\section*{Rich and poor limits of the chemical potentials of a binary compound}

\subsection*{Question}

A crystal A$_a$B$_b$ exchanges atoms with reservoirs of A and B. Its formation enthalpy from the elements is $\Delta H_f=-W$ per formula unit, with $W>0$.

\begin{enumerate}
\item[(a)] Find the interval open to each chemical potential and its scaling with $W$ and with composition.
\item[(b)] Add one competing compound A$_p$B$_q$. Find when it narrows the interval, and when it closes it.
\item[(c)] Express the width between two competing phases through the decomposition energy.
\item[(d)] Find how an error in the cohesive energy of the compound changes the width.
\item[(e)] For a nitride, add temperature and nitrogen pressure.
\item[(f)] Find how strongly the vacancy concentration differs between the two limits.
\end{enumerate}

\subsection*{Conventions and data}

The symbol $\delta\mu_i$ denotes the chemical potential per atom of element $i$, measured from its stable elemental phase. ``A-rich'' means that $\delta\mu_A$ is at its upper bound, and ``A-poor'' that it is at its lower bound. All compounds have fixed composition. Parts (a) to (d) refer to zero temperature and zero pressure, where Gibbs energy, enthalpy and energy coincide.

The setting is a pair of nitrides MN with one metal atom per nitrogen atom, as in GaN and InN. Two model nitrides represent a large and a small formation enthalpy. The deep nitride has an assumed $W=1.2$ eV and the shallow nitride an assumed $W=0.3$ eV. Results that use these values belong to the models.

\subsection*{Solution (a): the bare interval}

Equilibrium between the crystal and the reservoirs requires
\begin{equation}
a\,\delta\mu_A+b\,\delta\mu_B=-W .
\label{line}
\end{equation}
If $\delta\mu_A$ were positive, moving A atoms from the reservoir into elemental A would lower the Gibbs energy, and elemental A would form. Hence $\delta\mu_A\le 0$, and likewise $\delta\mu_B\le 0$. Inserting $\delta\mu_B\le0$ into (\ref{line}) gives the lower bound on $\delta\mu_A$, and exchanging the elements gives the other:
\begin{equation}
-\frac{W}{a}\le\delta\mu_A\le 0,\qquad
-\frac{W}{b}\le\delta\mu_B\le 0 .
\label{bare}
\end{equation}
The A-rich limit is $(\delta\mu_A,\delta\mu_B)=(0,-W/b)$. The A-poor limit is $(-W/a,0)$.

\paragraph{Dimensional analysis.} The one energy scale is $W$. With $x=-a\,\delta\mu_A/W$ and $y=-b\,\delta\mu_B/W$, the problem becomes
\begin{equation}
x+y=1,\qquad 0\le x\le 1 .
\end{equation}
For given $a$ and $b$ both widths are therefore proportional to $W$. For MN they equal $W$, so the deep nitride has an interval 4.00 times as wide as the shallow one.

\paragraph{Composition.} Let $\bar W=W/(a+b)$ be the formation energy per atom, and $c_B=b/(a+b)$. The widths are
\begin{equation}
L_A=\frac{\bar W}{1-c_B}=\bar W\,(1+c_B+\dots),\qquad
L_B=\frac{\bar W}{c_B},
\end{equation}
where the expansion applies for $c_B\ll1$. At fixed $\bar W$ the minority element has the wider interval, and the two widths cross at $c_B=1/2$.

\subsection*{Solution (b): one competing compound}

Let A$_p$B$_q$ have formation enthalpy $-W'$ per formula unit. Forming one unit from the reservoirs changes the Gibbs energy by $-W'-p\,\delta\mu_A-q\,\delta\mu_B$. The competitor stays absent if this change is not negative:
\begin{equation}
p\,\delta\mu_A+q\,\delta\mu_B\le -W' .
\label{comp}
\end{equation}
Eliminating $\delta\mu_B$ with (\ref{line}) gives
\begin{equation}
m\,\delta\mu_A\le-\eta,\qquad
m=p-\frac{qa}{b},\qquad
\eta=W'-\frac{qW}{b} .
\label{eta}
\end{equation}
Here $\eta$ is the energy released when $q/b$ units of A$_a$B$_b$ and $m$ atoms of elemental A combine into one unit of A$_p$B$_q$.

Take first a competitor richer in A, so that $m>0$. Then
\begin{equation}
\delta\mu_A\le\min\left(0,-\frac{\eta}{m}\right).
\label{cut}
\end{equation}
There are three regimes.
\begin{itemize}
\item For $\eta\le0$ the condition is already implied by $\delta\mu_A\le0$, and the interval keeps its full width.
\item For $0<\eta<mW/a$ the A-rich limit moves to $\delta\mu_A=-\eta/m$, and the width is
\begin{equation}
L_A=\frac{W}{a}-\frac{\eta}{m}=\frac{W}{a}(1-u),\qquad u=\frac{a\eta}{mW} .
\label{width}
\end{equation}
\item For $\eta>mW/a$ no allowed value remains, and A$_a$B$_b$ is unstable.
\end{itemize}
By (\ref{eta}) the first crossover lies at $W'/q=W/b$ for $q>0$, and the second at $W'/p=W/a$. A competitor thus begins to cut when its formation energy per B atom exceeds that of the compound, and it removes the compound when its formation energy per A atom does so.

For $m<0$ the competitor is richer in B. Exchanging the roles of A and B in (\ref{eta}) and (\ref{cut}) then gives an upper bound on $\delta\mu_B$. For $m=0$ the compositions agree, and (\ref{eta}) reduces to $\eta\le0$: such a competitor leaves the interval unchanged or removes it altogether.

\paragraph{Subnitride M$_2$N.} Here $a=b=q=1$ and $p=2$, so $m=1$ and $\eta=W'-W$. Both models are given the same assumed $\eta=0.1$ eV. The metal-rich limit becomes $\delta\mu_M=-\eta$, $\delta\mu_N=-(W-\eta)$, and
\begin{equation}
\frac{L_M}{W}=1-\frac{\eta}{W} .
\label{sub}
\end{equation}
For $W\gg\eta$ the relative loss falls as $1/W$. Near closure, with $W=\eta(1+t)$ and $t\ll1$,
\begin{equation}
\frac{L_M}{W}=\frac{t}{1+t}=t-t^2+\dots
\end{equation}
Half the interval is lost at $W=2\eta$. The deep nitride keeps 1.10 eV and loses 8.33\% of its interval. The shallow nitride keeps 0.200 eV and loses 33.3\%.

The relative width $L_M/W$ is plotted against $W$ at fixed $\eta=0.1$ eV, with the two models marked by vertical lines. It rises steeply just above closure at $W=\eta$ and then slowly approaches the value 1 of the bare interval.

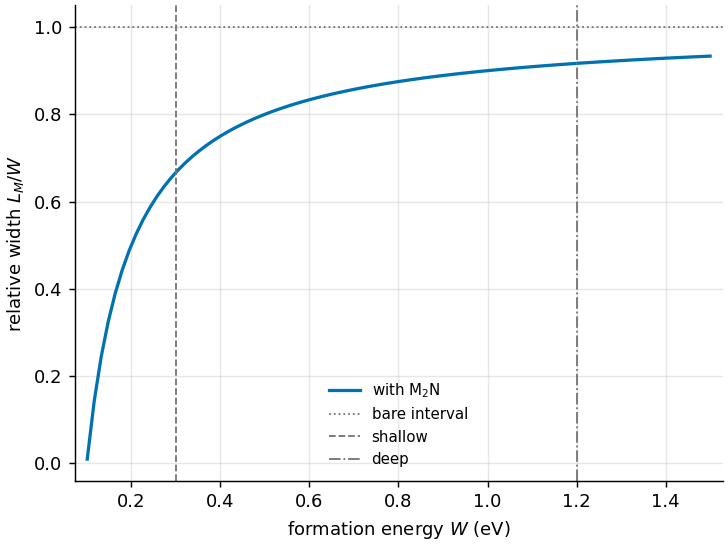

\paragraph{Composition of the competitor.} For a compound MN and a competitor M$_p$N$_q$ with $p>q$, let $c=q/(p+q)$ and $\bar\eta=\eta/(p+q)$. Since $m=(p+q)(1-2c)$, the metal-rich limit moves down by
\begin{equation}
\frac{\eta}{m}=\frac{\bar\eta}{1-2c}=
\bar\eta\,(1+2c+\dots)\quad(c\ll1).
\label{comppos}
\end{equation}
With $\xi=1/2-c$ the same shift reads $\bar\eta/(2\xi)$, which grows without bound as the compositions approach each other at fixed $\bar\eta>0$. It reaches the full width $W$ at
\begin{equation}
\xi^*=\frac{\bar\eta}{2W} .
\end{equation}
A competitor with the $\bar\eta$ of the model M$_2$N, one third of $\eta$, closes the interval at $\xi^*=0.0139$ in the deep nitride and at $\xi^*=0.0556$ in the shallow one.

\subsection*{Solution (c): width from the decomposition energy}

Let phase 1, A$_{p_1}$B$_{q_1}$, be richer in A than the compound, and phase 2, A$_{p_2}$B$_{q_2}$, richer in B. Their formation enthalpies are $-W_1$ and $-W_2$. Elements are included, with zero formation enthalpy. These two phases are taken to set the tightest bounds. Define
\begin{equation}
d_1=p_1b-q_1a,\qquad d_2=q_2a-p_2b,\qquad d=p_1q_2-p_2q_1 ,
\end{equation}
which are all positive. One formula unit of A$_a$B$_b$ decomposes into $n_1=d_2/d$ units of phase 1 and $n_2=d_1/d$ units of phase 2, as conservation of A and B requires. The energy cost is
\begin{equation}
D=W-n_1W_1-n_2W_2 .
\end{equation}
Condition (\ref{comp}) for the two phases, combined with (\ref{line}), gives
\begin{equation}
\frac{bW_2-q_2W}{d_2}\le\delta\mu_A\le\frac{q_1W-bW_1}{d_1}.
\end{equation}
Subtracting the lower bound from the upper and using $n_1q_1+n_2q_2=b$ yields
\begin{equation}
L_A=\frac{b\,d}{d_1d_2}\,D .
\label{hull}
\end{equation}
The width is thus proportional to the depth $D$ of the compound below the tie line of its two neighbours. It closes linearly as $D\to0$, and for $D<0$ no interval exists. If both neighbours are the elements, then $d=1$, $d_1=b$, $d_2=a$ and $D=W$, which restores $L_A=W/a$. For MN between M$_2$N and nitrogen, $d=2$ and $d_1=d_2=1$, so $L_M=2D=2W-W'$, in agreement with (\ref{sub}).

\subsection*{Solution (d): error of the cohesive energy}

Let $E_c$ be the cohesive energy per atom of MN, and let $E_M$ and $E_N$ be the energies per atom needed to separate the elemental phases into free atoms. Then
\begin{equation}
W=2E_c-E_M-E_N .
\end{equation}
A relative error $\varepsilon$ in $E_c$, with the elements held fixed, changes $W$ by $2E_c\varepsilon$. The bare interval changes by the same amount. As long as M$_2$N with fixed $W'$ bounds it, the width $2W-W'$ changes by twice as much, $4E_c\varepsilon$.

For wurtzite GaN the compiled cohesive energy is 4.529 eV per atom (Zoroddu 2001), taken here as the zero-temperature value. An assumed error of 1\% shifts the bare width by 0.0906 eV.

For a negative error, the crossover from a small to a dominant error lies where its size equals the width:
\begin{equation}
|\varepsilon|=\frac{W}{2E_c}\ \text{(bare)},\qquad
|\varepsilon|=\frac{W-\eta}{4E_c}\ \text{(with M$_2$N)} .
\end{equation}
With the $E_c$ of GaN and the $W$ and $\eta$ of the deep model, these values are 13.2\% and 6.07\%. A negative error of this size closes the respective interval.

\subsection*{Solution (e): temperature and nitrogen pressure}

The subnitride is now left out. Let $\delta\mu_N$ be measured from half an N$_2$ molecule in the gas at temperature $T$ and standard pressure $P^\circ$, and $\delta\mu_M$ from the elemental metal at $T$. The premises are an ideal gas, condensed phases independent of pressure, and a formation Gibbs energy $-(W-\sigma T)$ with constant $W$ and $\sigma>0$. Both models have an assumed $\sigma=1$ meV/K.

Nitrogen gas at pressure $P$ sets the nitrogen-rich limit $\delta\mu_N=\tfrac12kT\ln(P/P^\circ)$, where $k$ is the Boltzmann constant. The condition $\delta\mu_M\le0$ sets the nitrogen-poor limit $-(W-\sigma T)$. The width is
\begin{equation}
w=W-\sigma T+\tfrac12kT\ln\frac{P}{P^\circ} .
\label{wt}
\end{equation}
With the dimensionless groups $\theta=\sigma T/W$ and $\lambda=(k/2\sigma)\ln(P/P^\circ)$ this becomes
\begin{equation}
\frac{w}{W}=1-(1-\lambda)\,\theta .
\end{equation}
For $\lambda<1$ the interval closes at
\begin{equation}
\theta_0=\frac{1}{1-\lambda}=
\begin{cases}
1+\lambda+\lambda^2+\dots, & |\lambda|\ll1,\\[2pt]
|\lambda|^{-1}-|\lambda|^{-2}+\dots, & \lambda\to-\infty .
\end{cases}
\label{close}
\end{equation}
As $\lambda\to1$ from below the closing temperature diverges, and for $\lambda\ge1$ the model has no closure. The two low-pressure regimes meet at $\lambda=-1$, where $\theta_0=1/2$ and
\begin{equation}
\frac{P}{P^\circ}=e^{-2\sigma/k} .
\end{equation}
This pressure ratio is 8.33 × 10⁻¹¹ for both models, since $W$ does not enter.

At fixed $T$, setting $w=0$ gives the lowest nitrogen pressure at which MN is stable:
\begin{equation}
\frac{P_{eq}}{P^\circ}=\exp\left[-\frac{2(W-\sigma T)}{kT}\right].
\label{peq}
\end{equation}
At $T=400$ K the ratio is 6.93 × 10⁻²¹ for the deep nitride and 331 for the shallow one. At standard pressure the deep nitride is then stable, and the shallow nitride decomposes.

\subsection*{Solution (f): vacancy concentration at the two limits}

Consider neutral nitrogen vacancies, dilute enough not to interact. Removing an atom to the reservoir contributes $+\delta\mu_N$ to the formation energy, so at fixed $T$ their concentration is proportional to $\exp(-\delta\mu_N/kT)$. The ratio of the nitrogen-poor to the nitrogen-rich value is
\begin{equation}
R=e^{z},\qquad z=\frac{w}{kT} .
\end{equation}
For $z\ll1$, $R=1+z+\dots$, and the choice of limit has little effect. For $z\gg1$ the ratio is exponentially large. At $P=P^\circ$, with $s=\sigma/k$,
\begin{equation}
R=e^{-s}\,e^{W/kT} .
\end{equation}
Near the closing temperature $T_0=W/\sigma$, let $T=T_0(1-\tau)$. Then $z=s\tau/(1-\tau)$ and
\begin{equation}
R=1+s\tau+\left(s+\tfrac12s^2\right)\tau^2+\dots
\label{near}
\end{equation}
The crossover $z=1$ lies at
\begin{equation}
T_1=\frac{W}{\sigma+k} .
\end{equation}
At 400 K and standard pressure the deep nitride has $R=$ 1.20 × 10¹⁰. The shallow nitride has no interval there, so $R$ is not defined for it.

\subsection*{Summary of the crossovers in the two models}

\begin{center}
\begin{tabular}{lll}
Crossover & deep & shallow\\
\hline
$\eta=W$, M$_2$N closes the interval (eV) & 1.2 & 0.3\\
$T_0=W/\sigma$, closure at $P^\circ$ (K) & 1200 & 300\\
$W/2\sigma$, closure at $\lambda=-1$ (K) & 600 & 150\\
$T_1$, vacancy ratio equal to $e$ at $P^\circ$ (K) & 1100 & 276\\
\end{tabular}
\end{center}

Each entry is proportional to $W$, so the deep and shallow columns differ by the same factor 4.00.